Optimal deadband when each recipe adjustment has a fixed cost

Aim

I want the half-width H of a deadband controller that balances two costs: running off target, and paying a fixed price each time the recipe is changed. The recipe change is a furnace temperature trim, and each trim requires a requalification batch. I first work out the cost of a given band, then minimise it in the wide-band limit, then show that no other trim policy has a lower cost in that limit.

1. Premises and conventions

Runs are numbered t = 1, 2, 3, … The output is a film thickness, and y_t is its deviation from target in run t.

(a) Without trims the deviation would be an IMA(1,1) disturbance z_t with

z_{t+1} − z_t = a_{t+1} − (1 − w) a_t, 0 < w ≤ 1.

The innovations a_t are independent Gaussian variables with mean 0 and standard deviation s.

(b) A trim made after run t acts fully from run t+1 on. Its effect on thickness is known, so I express trims by the thickness shift they produce. With X_t the accumulated shift in force during run t, y_t = z_t + X_t.

(c) Each trim costs A, whatever its size. This pays for the requalification batch. That batch is not counted as a run, does not advance the disturbance, and supplies no data to the controller.

(d) Each run costs C y_t². So C is a cost per run per squared unit of thickness.

(e) A trim decision after run t uses the data up to run t. The starting forecast is known, and the process starts centred.

The criterion is the long-run mean cost per run. I write σ = w s throughout.

2. The quantity to be controlled is a random walk

Define the forecast of the disturbance as f_t = z_t − a_t. From (a),

f_{t+1} = z_{t+1} − a_{t+1} = z_t − (1 − w) a_t = f_t + w a_t.

Define the predicted deviation m_t = f_t + X_t. Then

y_t = m_t + a_t,
m_{t+1} = m_t + w a_t + (X_{t+1} − X_t).

The controller knows m_1 = 0. After measuring y_t it finds a_t = y_t − m_t, and the second line then gives the next m. So m is known before each run.

Since m_t depends on innovations before run t, it is independent of a_t. The cross term in the mean square vanishes:

E[y_t²] = E[m_t²] + s².

The part C s² per run is the same for every policy. I leave it out of the cost J from here on and restore it in the illustration. What remains is

J = C × (mean of m² per run) + A × (trims per run).

Between trims, m moves in independent Gaussian steps w a_t with standard deviation σ.

3. One cycle of the deadband

The deadband rule: after each run compute m_t + w a_t. If its magnitude is below H, leave the recipe alone. If it is H or more, trim so that m returns to 0.

After a trim the walk restarts from 0 with fresh innovations, so the cycles are independent and identically distributed. Let S_0 = 0, S_1, S_2, … be the untrimmed walk in one cycle, and let N be the first k with |S_k| ≥ H. The cycle contains N runs, with predicted deviations S_0, …, S_{N−1}. The renewal-reward theorem gives

J(H) = { C E[Σ_{k<N} S_k²] + A } / E[N].

I get both expectations from moments of the walk.

Second moment. Given S_k, the mean of S_{k+1}² is S_k² + σ². Hence S_k² − kσ² is a martingale.

Fourth moment. A Gaussian step has second moment σ², fourth moment 3σ⁴ and vanishing odd moments. Given S_k, the mean of S_{k+1}⁴ is therefore

S_k⁴ + 6σ² S_k² + 3σ⁴.

Hence S_k⁴ − 6σ² Σ_{j<k} S_j² − 3σ⁴ k is a martingale too.

To evaluate these at the random time N, I need control of the overshoot r = |S_N| − H. Suppose the last step starts at distance d > 0 from the boundary it crosses. The upper tail probability of a Gaussian variable is log-concave. Consequently, the chance that a step exceeds d + r, given that it exceeds d, is at most the chance that it exceeds r, given that it exceeds 0. So the overshoot is stochastically no larger than the magnitude of a single Gaussian step, and

E[r] ≤ σ √(2/π), E[r²] ≤ σ²,

with the third and fourth moments likewise bounded by fixed multiples of σ³ and σ⁴.

The time N is finite with probability 1 because each step has the same positive chance of exceeding 2H in magnitude, and such a step ends the cycle. If I stop at the smaller of N and n, the position has magnitude at most |S_N|, whose fourth moment is finite. Dominated convergence on the moment terms and monotone convergence on the sums allow n → ∞. The results are

E[N] = E[S_N²] / σ²,
E[Σ_{k<N} S_k²] = { E[S_N⁴] − 3σ⁴ E[N] } / (6σ²).

Dividing the second by the first gives the mean square of m per run, E[S_N⁴] / (6 E[S_N²]) − σ²/2. Therefore

J(H) = C { E[S_N⁴] / (6 E[S_N²]) − σ²/2 } + A σ² / E[S_N²].

4. The wide-band limit

From |S_N| = H + r and the bounds on r,

H² ≤ E[S_N²] ≤ H² + 2Hσ √(2/π) + σ².

The same expansion of (H + r)⁴ shows that E[S_N⁴]/H⁴ differs from 1 by a term of order σ/H. As H/σ → ∞:

mean adjustment interval: E[N] → H²/σ² = H²/(w² s²) to leading order,
mean square of m: H²/6 to leading order.

These are also the values for Brownian motion with variance σ² per run, started at 0 and stopped at ±H. This is the sense in which the limit is a diffusion limit.

To keep both costs in play, I let the adjustment cost grow along with the band. Put

κ = A/(C σ²), H = η σ κ^(1/4),

and let κ → ∞ at fixed η. Then H/σ → ∞, and

J / (C σ² √κ) → η²/6 + 1/η².

The term −σ²/2 has dropped out because, divided by σ² √κ, it tends to 0.

The derivative of the limit is (2/η)(η²/6 − 1/η²). The second bracket increases with η from negative to positive values, so the minimum is where its two terms are equal. In the original variables the optimal half-width is

H* = (6σ²A/C)^(1/4) = (6w²s²A/C)^(1/4).

The mean adjustment interval at this band is

H*²/(w² s²) = √6 √(A/C) / (w s).

The two cost parts are

off-target part: C H*²/6,
adjustment part: A σ²/H*² = C H*²/6,

where the last equality uses A σ² = C H*⁴/6. They are equal, and their sum is

J* = C H*²/3 = w s √(2AC/3).

5. No other trim policy does better in this limit

So far I have optimised H within one family of rules. A policy could also trim part of the way, trim past zero, use an asymmetric band, or trim on a schedule. I now bound the cost of all of these from below.

Write H for H* in this section and set g = C H²/3. Define

V(x) = C x² (2H² − x²) / (6σ²) for |x| ≤ H,
V(x) = A for |x| > H.

Properties of V:

(i) At |x| = H the first expression equals C H⁴/(6σ²) = A. So V is continuous.

(ii) Inside the band V′(x) = 2C x (H² − x²)/(3σ²). This vanishes at ±H, so V′ is continuous and bounded. It has the sign of x, so V rises from 0 at the centre to A at the edges. Hence 0 ≤ V ≤ A everywhere.

(iii) Inside the band (σ²/2) V″ = C H²/3 − C x² = g − C x². Outside it V″ = 0, while g − C x² < 0 because C x² > C H² > g. So (σ²/2) V″ ≥ g − C x² everywhere except at the two points ±H, where V″ jumps.

Next I embed the runs in continuous time. Let B be a standard Brownian motion, and represent the step after run t as w a_t = σ [B(t+1) − B(t)]. Let x(τ) = m_t + σ [B(τ) − B(t)] for t ≤ τ < t+1, with any trim applied as a jump at t+1. This path agrees with m at each run, after trimming. Since the Brownian increment is independent of m_t and has variance τ − t,

E ∫ x² dτ over one run = E[m_t²] + σ² ∫₀¹ u du = E[m_t²] + σ²/2.

Consider any policy allowed by premise (e), over T runs with n trims. If E[n] is infinite, its cost is infinite and the bound below holds trivially. The same is true if the mean of ∫ x² dτ is infinite. Otherwise I apply Itô's formula, which holds for a function with continuous first derivative and piecewise continuous second derivative. The stochastic integral has mean 0 because V′ is bounded. Each trim changes V by at least −A, by (ii). With (iii),

E[V(x_end)] ≥ V(x_start) + g T − C E ∫ x² dτ − A E[n].

Rearranged, and using 0 ≤ V ≤ A,

C E ∫ x² dτ + A E[n] ≥ g T − A.

I replace the integral by the sum over runs, divide by T and let T → ∞. Every policy then satisfies

J ≥ C H*²/3 − C σ²/2.

Divided by C σ² √κ, the right side is √(2/3) − 1/(2√κ), which tends to √(2/3). The deadband of half-width H* reaches the same limit, since section 4 gives J*/(C σ² √κ) = √(2/3). So the symmetric deadband with full recentring is asymptotically optimal among all allowed policies.

6. Two consequences

Scaling. H* grows as the fourth root of A. Making requalification q⁴ times as costly multiplies the band by q and the mean interval by q².

Wrong band. If the band is r H* instead of H*, the limiting off-target part is multiplied by r² and the adjustment part by 1/r². The two parts were equal, so

J(r H*)/J* = (r² + 1/r²)/2.

A band twice too wide and a band half as wide as it should be both give the factor 2.125.

7. Illustration: furnace temperature trims

I take a model furnace step that deposits a film. All parameters are assumed:

innovation standard deviation s = 0.5 nm,
disturbance weight w = 0.2,
off-target cost C = 40 cost units per run per nm²,
cost of a trim with its requalification batch A = 2000 cost units,
thickness gain of the temperature trim G = 0.8 nm/K, positive for a hotter furnace.

The step of the predicted deviation is σ = w s = 0.100 nm per run. The optimal half-width is

H* = (6w²s²A/C)^(1/4) = 1.32 nm.

This is 13.2 steps wide. The mean adjustment interval in the wide-band limit is

H*²/(w² s²) = 173 runs.

The off-target part and the adjustment part are each 11.5 cost units per run, so J* = 23.1. Restoring the common part C s² = 10 gives 33.1 cost units per run in total.

The plot below shows the two cost parts and their sum J in the wide-band limit against the half-width H, with σ = 0.100 nm, C = 40 cost units per run per nm² and A = 2000 cost units held fixed and the common part C s² left out. The off-target part rises with H and the adjustment part falls. They cross at H*, where the sum has its minimum.

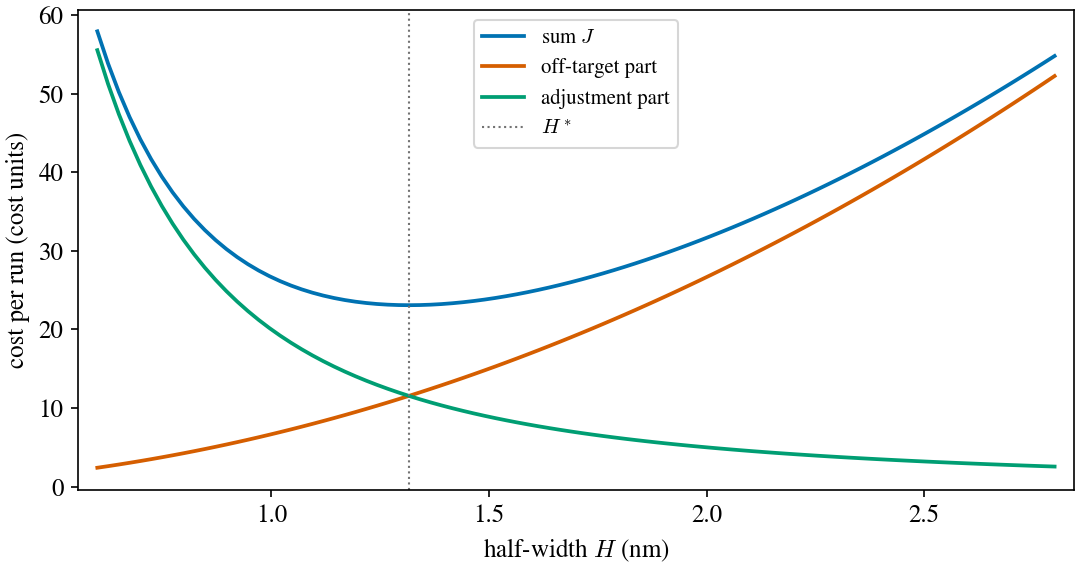

Because this band has a finite width, I also evaluate the run-by-run model of section 3 at the same H*. In units of σ, let h = H*/σ and let φ be the standard Gaussian density. The expected number of runs until the next trim, starting from x, satisfies

n(x) = 1 + ∫ φ(y − x) n(y) dy, with y from −h to h.

The expected sum of squares satisfies the same equation with x² in place of 1. Both solutions are even in x, so I solve on the half-band with the midpoint rule and 50 cells. At x = 0 this gives a mean interval of 189 runs, longer than the limiting value because the walk must overshoot the edge. The corresponding cost is J = 23.1 cost units per run, which differs from J* by 0.18 percent. The lower bound of section 5 for any policy is 22.9.

The operating rule for this model furnace is then:

1. After each run, compute a_t = y_t − m_t and update the predicted deviation to m_t + w a_t.
2. If its magnitude is below 1.32 nm, keep the temperature setting.
3. Otherwise change the temperature by −(m_t + w a_t)/G, run the requalification batch, and restart from a predicted deviation of 0.

A trim therefore has a magnitude of at least H*/G = 1.65 K.